# Spin relaxation from the Johnson noise of a gate resistor: limits and scaling

At each **Predict**, write down an answer before reading on.

## 1. The model

The spin of a germanium hole dot is its lowest doublet, described by Pauli matrices $\boldsymbol\sigma$. In a field $B$ along the unit vector $\mathbf b$, take

$$H=\tfrac12\mu_B B\,\boldsymbol\sigma\cdot(\hat g_0+V\hat g')\,\mathbf b ,$$

where $V$ is the deviation of the gate voltage from its working point and $\hat g'$ is the voltage derivative of the g-tensor. Put the spin axis $z$ along $\hat g_0\mathbf b$, whose length is $g$. Put $x$ along the part of $\hat g'\mathbf b$ perpendicular to $z$, whose length is $g'_\perp$. The parallel part commutes with $\sigma_z$ and causes no flips at second order in the coupling, so we drop it:

$$H=\frac{\hbar\omega}{2}\sigma_z+\frac{\eta V}{2}\sigma_x,\qquad \hbar\omega=g\mu_BB,\qquad \eta=\mu_BBg'_\perp=\hbar\omega\lambda .$$

Here $\omega$ is the Zeeman angular frequency, and $\lambda=g'_\perp/g$ is the tilt of the precession axis per volt.

The gate has capacitance $C$ to ground and is joined to a noiseless source through a resistance $R$ at temperature $T$. Write $\tau=RC$, $\Gamma=1/T_1$, and $k$ for Boltzmann's constant. The premises are:

- The doublet is isolated from other levels, and $H$ is linear in $B$ and in $V$.
- The resistor is the sole bath, and $R$ and $C$ are independent of frequency.
- The coupling is weak: $\Gamma\ll\omega$, $1/\tau$ and $kT/\hbar$.

## 2. What dimensions fix

**Predict.** How many dimensionless groups control $\Gamma/\omega$?

The coupling $\eta$ is an energy per voltage, hence a charge. The seven quantities $\Gamma,\omega,\eta,R,C,kT,\hbar$ involve three independent dimensions: energy, time and charge. Buckingham's theorem leaves four groups, namely $\Gamma/\omega$ and

$$a=\frac{\eta^2R}{2\hbar}=\pi\left(\frac{\eta}{e}\right)^2\frac{R}{R_K},\qquad u=\frac{\hbar\omega}{2kT},\qquad y=\omega\tau ,$$

with $e$ the elementary charge and $R_K=h/e^2$. A rate of second order in $\eta$ is linear in $a$, so $\Gamma=a\,\omega f(u,y)$. The dynamics must supply $f$.

## 3. The rate

**Predict.** Does relaxation stop when the resistor reaches zero temperature?

Seen from the gate, $R$ and $C$ are in parallel, giving an impedance with real part $\mathrm{Re}\,Z=R/(1+y^2)$. In thermal equilibrium the fluctuation–dissipation theorem gives the two-sided spectrum

$$S(\omega)=\int_{-\infty}^{\infty}\!dt\,e^{i\omega t}\langle V(t)V(0)\rangle=\frac{2\hbar\omega\,\mathrm{Re}\,Z}{1-e^{-\hbar\omega/kT}} .$$

The spin-flip matrix element of $\eta\sigma_x/2$ is $\eta/2$. The golden rule therefore gives the downward and upward rates

$$\Gamma_\downarrow=\frac{\eta^2}{4\hbar^2}S(\omega),\qquad \Gamma_\uparrow=\frac{\eta^2}{4\hbar^2}S(-\omega).$$

The upper population obeys $\dot p=-\Gamma_\downarrow p+\Gamma_\uparrow(1-p)$, so it relaxes at the sum of the two rates. Since $S(\omega)+S(-\omega)=2\hbar\omega\,\mathrm{Re}\,Z\coth u$,

$$\boxed{\frac1{T_1}=\frac{\eta^2\omega R}{2\hbar}\,\frac{\coth u}{1+y^2}}\tag{1}$$

Thus $f=\coth u/(1+y^2)$. For $y\to0$, equation (1) becomes the result for a bare resistor,

$$\frac1{T_1}=\frac{\eta^2\omega R}{2\hbar}\coth\frac{\hbar\omega}{2kT}.$$

As $T$ falls, $\Gamma_\uparrow$ tends to zero, while $\Gamma_\downarrow$ tends to the spontaneous emission rate $\Gamma_0=a\omega/(1+y^2)$.

## 4. Temperature

**Predict.** Are the leading corrections on the hot and cold sides both power laws?

On the hot side, $u\ll1$, divide the series of $\cosh u$ by that of $\sinh u$:

$$\Gamma=\frac{\eta^2RkT}{\hbar^2(1+y^2)}\left[1+\frac{u^2}{3}+O(u^4)\right].$$

The prefactor also follows classically. Equipartition and the discharge of the capacitor give $\langle V(t)V(0)\rangle=(kT/C)e^{-|t|/\tau}$, so

$$\Gamma=\frac{\eta^2}{\hbar^2}\int_0^\infty\frac{kT}{C}e^{-t/\tau}\cos\omega t\,dt=\frac{\eta^2RkT}{\hbar^2(1+y^2)} .$$

On the cold side, $u\gg1$, expand $\coth u=(1+e^{-2u})/(1-e^{-2u})$ as a geometric series:

$$\Gamma=\Gamma_0\left[1+2e^{-2u}+O(e^{-4u})\right].$$

The hot correction is a power law and the cold one is exponential. The two leading terms cross at $u=1$, that is at $T_\times=\hbar\omega/2k$. There the full rate exceeds each by the factor $\coth1$ = 1.31.

## 5. Resistance and capacitance

**Predict.** Does raising $R$ keep shortening $T_1$?

At fixed $C$, substitute $R=y/\omega C$ in (1):

$$\Gamma=\Gamma_{\max}\frac{2y}{1+y^2},\qquad \Gamma_{\max}=\frac{\eta^2\coth u}{4\hbar C}.$$

Expanding the denominator on either side gives

$$\Gamma=\frac{\eta^2\omega R\coth u}{2\hbar}\left[1-y^2+O(y^4)\right]\qquad(y\ll1),$$

$$\Gamma=\frac{\eta^2\coth u}{2\hbar\omega RC^2}\left[1-y^{-2}+O(y^{-4})\right]\qquad(y\gg1).$$

The rate first grows as $R$ and then falls as $1/R$. Because $2y\le1+y^2$, its maximum lies at $y=1$, or $R_*=1/\omega C$, where each leading term is twice the full rate. The symmetry $y\to1/y$ means that $R$ and $R_*^2/R$ give the same $T_1$.

At fixed $R$, raising $C$ lowers the rate monotonically, with a crossover from $C^0$ to $C^{-2}$ at $C=1/\omega R$.

## 6. Magnetic field

**Predict.** The bare, cold resistor gives $\Gamma=\eta^2\omega R/2\hbar$. Is this linear in $B$?

It is cubic, because g-tensor modulation makes $\eta$ itself proportional to $B$. At fixed field direction, inserting $\eta=\hbar\omega\lambda$ in (1) gives

$$\Gamma=\frac{\hbar\lambda^2R\,\omega^3}{2}\,\frac{\coth u}{1+y^2}.\tag{2}$$

Multiplying the expansions of Sections 4 and 5 produces four regimes.

| Regime | Leading rate | Relative correction | Scaling |
|---|---|---|---|
| $u\ll1,\ y\ll1$ | $\lambda^2RkT\omega^2$ | $u^2/3-y^2$ | $B^2T$ |
| $u\gg1,\ y\ll1$ | $\hbar\lambda^2R\omega^3/2$ | $2e^{-2u}-y^2$ | $B^3$ |
| $u\ll1,\ y\gg1$ | $\lambda^2kT/(RC^2)$ | $u^2/3-y^{-2}$ | $B^0T$ |
| $u\gg1,\ y\gg1$ | $\hbar\lambda^2\omega/(2RC^2)$ | $2e^{-2u}-y^{-2}$ | $B$ |

The crossovers $u=1$ and $y=1$ lie at

$$B_T=\frac{2kT}{g\mu_B},\qquad B_C=\frac{\hbar}{g\mu_B\tau}.$$

**Predict.** Can one field sweep visit all four regimes?

It cannot, because the ratio

$$\rho=\frac yu=\frac{B_T}{B_C}=\frac{2kT\tau}{\hbar}$$

is independent of field. For $\rho\ll1$ the exponent of $B$ runs through 2, 3, 1 as the field rises. For $\rho\gg1$ it runs through 2, 0, 1.

The logarithmic derivative of (2) gives the local exponent:

$$n=\frac{d\ln\Gamma}{d\ln B}=3-\frac{2u}{\sinh2u}-\frac{2y^2}{1+y^2}.$$

The first subtracted term lies between 0 and 1, and the second between 0 and 2. Hence $0<n<3$, and raising the field shortens $T_1$ throughout the model. At low field,

$$n=2+\left(\tfrac23-2\rho^2\right)u^2+O(u^4),$$

so the exponent starts upward from 2 if $\rho<1/\sqrt3$ and downward if $\rho>1/\sqrt3$.

## 7. Numbers for a model dot

Take $T$ = 20 mK and $B$ = 0.5 T. Assume $g$ = 0.2, $g'_\perp$ = 1 V⁻¹, $R$ = 1000 Ω and $C$ = 20 fF. The results below belong to this model dot and circuit.

The Zeeman frequency is $\omega/2\pi$ = 1.40 GHz, and $\eta/e$ = 2.89 × 10⁻⁵. The groups are $a$ = 1.02 × 10⁻¹⁰, $u$ = 1.68 and $y$ = 0.176. Equation (1) gives **$T_1$ = 1.07 s**. The ratios $\Gamma/\omega$ = 1.06 × 10⁻¹⁰, $\Gamma\tau$ = 1.86 × 10⁻¹¹ and $\hbar\Gamma/kT$ = 3.56 × 10⁻¹⁰ satisfy the weak-coupling premise.

**Predict.** Which lengthens $T_1$ more: cooling the resistor further, or halving $R$?

The resistor is already below $T_\times$ = 33.6 mK. Further cooling gains at most the factor $\coth u$ = 1.072, for which the cold expansion gives 1.070. Halving $R$ gains more, a factor of 1.95. Warming the resistor to 4 K instead shortens $T_1$ to 9.66 ms.

At the original temperature, the worst resistance is $R_*$ = 5690 Ω, where $T_1$ = 0.366 s. The original $T_1$ returns at 3.23 × 10⁴ Ω.

**Predict.** Does a field sweep of this dot reach the cubic law?

The crossovers are $B_T$ = 0.298 T and $B_C$ = 2.84 T, so $\rho$ = 0.105. Their order would reverse for $R$ above $\hbar/2kTC$ = 9550 Ω. With the assumed $R$, equation (2) gives:

| $B$ (T) | $u$ | $y$ | $T_1$ (s) | $n$ |
|---|---|---|---|---|
| 0.05 | 0.168 | 0.0176 | 186 | 2.02 |
| 0.5 | 1.68 | 0.176 | 1.07 | 2.71 |
| 1 | 3.36 | 0.352 | 0.156 | 2.76 |
| 5 | 16.8 | 1.76 | 0.00457 | 1.49 |

The exponent peaks at $n$ = 2.80, at $B$ = 0.763 T. It stays short of 3 because the capacitive term in $n$ grows before the thermal term has died away.

The field $B$ is swept through both crossovers in the plot of the local exponent $n$, for three resistances at fixed $T$ = 20 mK, $g$ = 0.2 and $C$ = 20 fF. With the assumed $R$ = 1000 Ω the exponent rises from 2 toward 3 before falling to 1, whereas with $R$ = 1.00 × 10⁵ Ω, where $\rho$ = 10.5, it dips toward 0 and then climbs to 1. In between, at $R$ = 10000 Ω, the two crossovers nearly coincide and $n$ passes directly from 2 to 1.

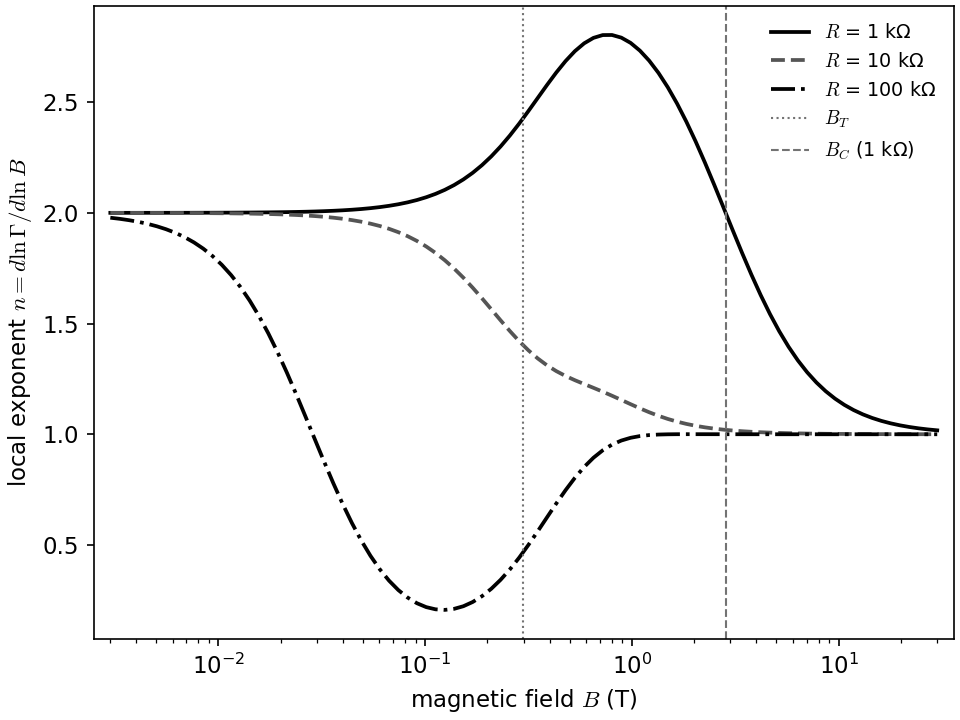

